# Hot-spot temperature and die conductivity: limits of the adjoint sensitivity

**What is held fixed.** Let $T$ be the steady rise above the coolant temperature, with $-\nabla\cdot(k\nabla T)=q$ in the body and $k\,\partial_nT+hT=g$ on its surface (outward normal). The conductivity $k>0$, the sink coefficient $h\ge0$ (positive on part of the surface) and the sources $q,g$ are independent of temperature. We vary $k$ alone and observe

$$J[T]=\int wT\,dV+\oint w_sT\,dA,$$

with fixed weights of total one. The adjoint temperature $S$, in K/W, solves the same problem with $w,w_s$ replacing $q,g$.

**Where the formula comes from.** Define

$$\mathcal A_k(u,v)=\int k\nabla u\cdot\nabla v\,dV+\oint huv\,dA.$$

Integration by parts gives $\mathcal A_k(T,v)=\int qv\,dV+\oint gv\,dA$ and $\mathcal A_k(v,S)=J[v]$. If $T'$ belongs to $k'=k+\delta k$, subtraction gives $\mathcal A_k(T'-T,v)=-\int\delta k\,\nabla T'\cdot\nabla v\,dV$. Set $v=S$. Since $T'-T$ is of first order in $\delta k$,

$$\delta J=-\int\delta k\,\nabla T\cdot\nabla S\,dV+O(\delta k^2).\tag{1}$$

**A sum rule.** For a uniform relative change $\delta k=\varepsilon k$, equation (1) and $J=\mathcal A_k(T,S)$ give

$$\eta\equiv-\frac{\partial\ln J}{\partial\ln k}=\frac1J\int k\nabla T\cdot\nabla S\,dV=1-\frac1J\oint hTS\,dA.\tag{2}$$

From here on the weight is the source divided by its total power $P$. Then $S=T/P$, both integrals are nonnegative, and $0\le\eta\le1$.

**How small the change must be.** With $U=T'-T$, the same subtraction gives $\mathcal A_{k'}(U,v)=-\varepsilon\int k\nabla T\cdot\nabla v\,dV$. The remainder $\rho=\delta J+\varepsilon\eta J$ therefore equals $\mathcal A_{k'}(U,U)/P$. The Cauchy–Schwarz inequality yields $(P\rho)^2\le\varepsilon^2(P\eta J)\,P\rho/(1+\varepsilon)$, so for $\varepsilon>-1$

$$0\le\rho\le\frac{\varepsilon^2\eta J}{1+\varepsilon}.\tag{3}$$

**Two groups govern a core.** Take a laterally infinite, uniform die of thickness $t$, with $q=0$. Its front face receives $g=Pe^{-r^2/2a^2}/(2\pi a^2)$ and has no sink; its back face is cooled with uniform $h$. The five quantities $R=J/P,k,a,t,h$ contain two dimensions, length and W/K. Thus $kaR$ is a function of

$$\tau=t/a,\qquad\beta=ht/k.$$

A lateral Fourier mode of wavenumber $\kappa$ carries the flux $Pe^{-\kappa^2a^2/2}$. With $x=\kappa t$ and depth $\zeta t$, its temperature per unit flux is $(t/k)\theta$, where

$$\theta=\frac{x\cosh x(1-\zeta)+\beta\sinh x(1-\zeta)}{x\,\Delta},\qquad\Delta=x\sinh x+\beta\cosh x.$$

Parseval's theorem and (2), with $x=\tau u$, give

$$R=\frac{I}{2\pi ka},\qquad I=\int_0^\infty e^{-u^2}f\,du,\qquad f=\frac{x+\beta\tanh x}{x\tanh x+\beta},\tag{4}$$

$$1-\eta=\frac NI,\qquad N=\beta\int_0^\infty e^{-u^2}\frac{x}{\Delta^2}\,du.\tag{5}$$

**Wide core: $\tau\to0$ at fixed $\beta$.** Insert $f=(1+1/\beta)x-(1/3+1/\beta+1/\beta^2)x^3+O(x^5)$:

$$R=\frac{t}{4\pi ka^2}\left[1+\frac1\beta-\tau^2\left(\frac13+\frac1\beta+\frac1{\beta^2}\right)+O(\tau^4)\right],\tag{6}$$

$$\eta=\frac{\beta}{1+\beta}+\tau^2\,\frac{1+2\beta+2\beta^2/3}{\beta(1+\beta)^2}+O(\tau^4).$$

The leading term is the die's share of the series resistance $t/k+1/h$, with crossover at $\beta=1$. For $\tau^2\ll\beta\ll1$ the sensitivity becomes $\beta+\tau^2/\beta$. At fixed small $\tau$ it therefore has a minimum $\eta\simeq2\tau$ at $\beta\simeq\tau$, that is, at $k\simeq ha$.

**Thin sheet: $\tau\to0$ at fixed $m=\beta/\tau^2$.** Here $m=a^2/\ell^2$, with spreading length $\ell=\sqrt{kt/h}$. Expanding at fixed $u$,

$$\tau f=\frac{u}{u^2+m}\left[1+\tau^2\left(m+\frac{u^4}{3(u^2+m)}\right)+O(\tau^4)\right].$$

With $F=\int_0^\infty e^{-s}ds/(s+m)=e^mE_1(m)$, integration gives

$$4\pi ktR=F+\frac{\tau^2}{3}\left[1+m+m(1-m)F\right]+O(\tau^4).\tag{7}$$

Since $dF/dm=F-1/m$, the leading sensitivity is $\eta=1+m-1/F$. For $a\gg\ell$ it falls as $1/m-3/m^2$. For $a\ll\ell$ it approaches $1-1/[\ln(1/m)-\gamma]$, with Euler's constant $\gamma$. It passes through $1/2$ at $m=$ 0.259.

**Small core: $\tau\to\infty$ at fixed $\beta$.** Write $f=1+(f-1)$. The second part decays exponentially in $x$, so its Gaussian factor may be expanded about one:

$$R=\frac1{4\sqrt\pi\,ka}+\frac{C+O(\tau^{-2})}{2\pi kt},\qquad C=\int_0^\infty(f-1)\,dx,\tag{8}$$

$$\eta=1-\frac{2\beta}{\sqrt\pi\,\tau}\int_0^\infty\frac{x\,dx}{\Delta^2}+O(\tau^{-2}).$$

The sink drops out of the leading term. For $\beta\to\infty$, the leading terms of (6) and (8) cross at $\tau=\sqrt\pi$.

**Strong and weak cooling at fixed $\tau$.** For $\beta\to\infty$, $f\to\tanh x$ and $\Delta\simeq\beta\cosh x$, so

$$1-\eta\simeq\frac1\beta\,\frac{\int_0^\infty e^{-u^2}x\,\mathrm{sech}^2x\,du}{\int_0^\infty e^{-u^2}\tanh x\,du}.$$

For $\beta\to0$, the small-$x$ forms $\Delta\simeq x^2+\beta$ and $f\simeq x/(x^2+\beta)$ give $N\to1/(2\tau)$ and $I\simeq\ln(1/\beta)/(2\tau)$. Hence $1-\eta\simeq1/\ln(1/\beta)$. In this infinite die $\eta$ tends to one at both ends, as a power for strong cooling and logarithmically for weak cooling.

As $\beta$ runs from weak to strong cooling, the sensitivity from (5), plotted for $\tau=$ 10, 0.6 and 0.06, passes through a minimum and stays above the series-resistance value $\beta/(1+\beta)$. The widest core follows that value closely for $\beta\gg\tau$ but turns upward near $\beta=\tau$, where $\eta\simeq2\tau$. The smallest core keeps $\eta$ close to one throughout.

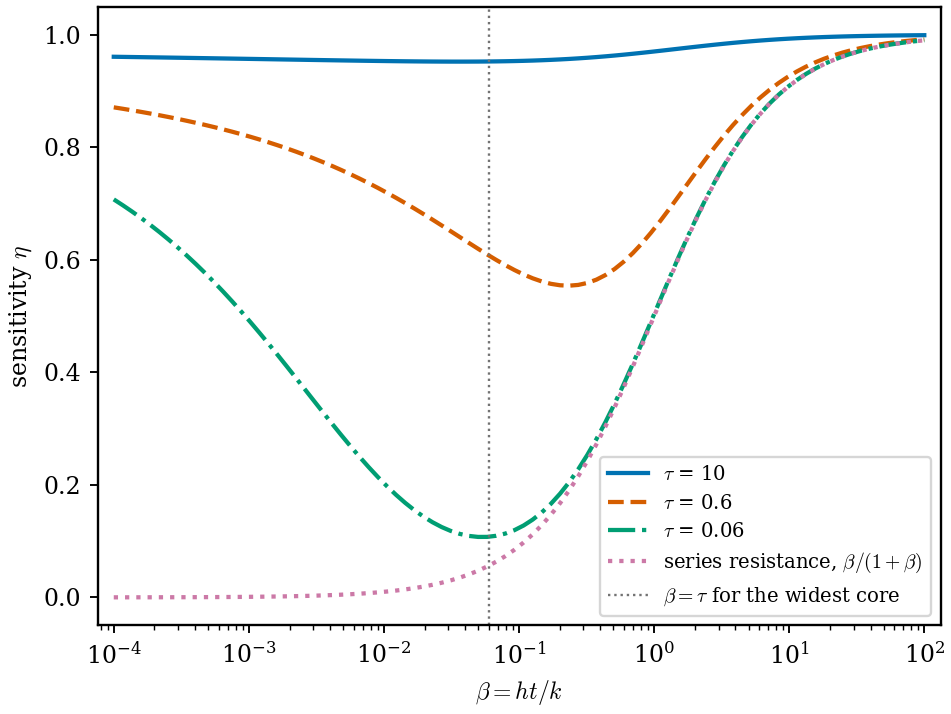

**Numbers for a model silicon die.** Use $k=$ 130 W/(m K), a compiled value (Ioffe Institute, temperature not stated). Assume $t=$ 0.3 mm, $h=$ 50000 W/(m² K) and the three widths below. Then $\beta=$ 0.115 and $\ell=$ 0.883 mm. The results are the model's.

| $a$ (mm) | $\tau$ | $R$ from (4), K/W | $R$ from expansion, K/W | $\eta$ from (5) |
|---|---|---|---|---|
| 0.03 | 10 | 38.1 | 38.1, by (8) | 0.954 |
| 0.5 | 0.600 | 2.78 | 2.80, by (7) | 0.571 |
| 5 | 0.0600 | 0.0689 | 0.0688, by (6) | 0.132 |

Each expansion agrees with (4) within 1 percent. All three sensitivities exceed the series-resistance value $\beta/(1+\beta)=$ 0.103.

For the middle core at an assumed $P=$ 5 W, the rise is $J=$ 13.9 K. A conductivity change $\varepsilon=$ −0.1 raises it by 0.795 K according to (1), and by 0.860 K when (4) is evaluated again. The remainder, 0.0648 K, lies below the bound of 0.0883 K set by (3).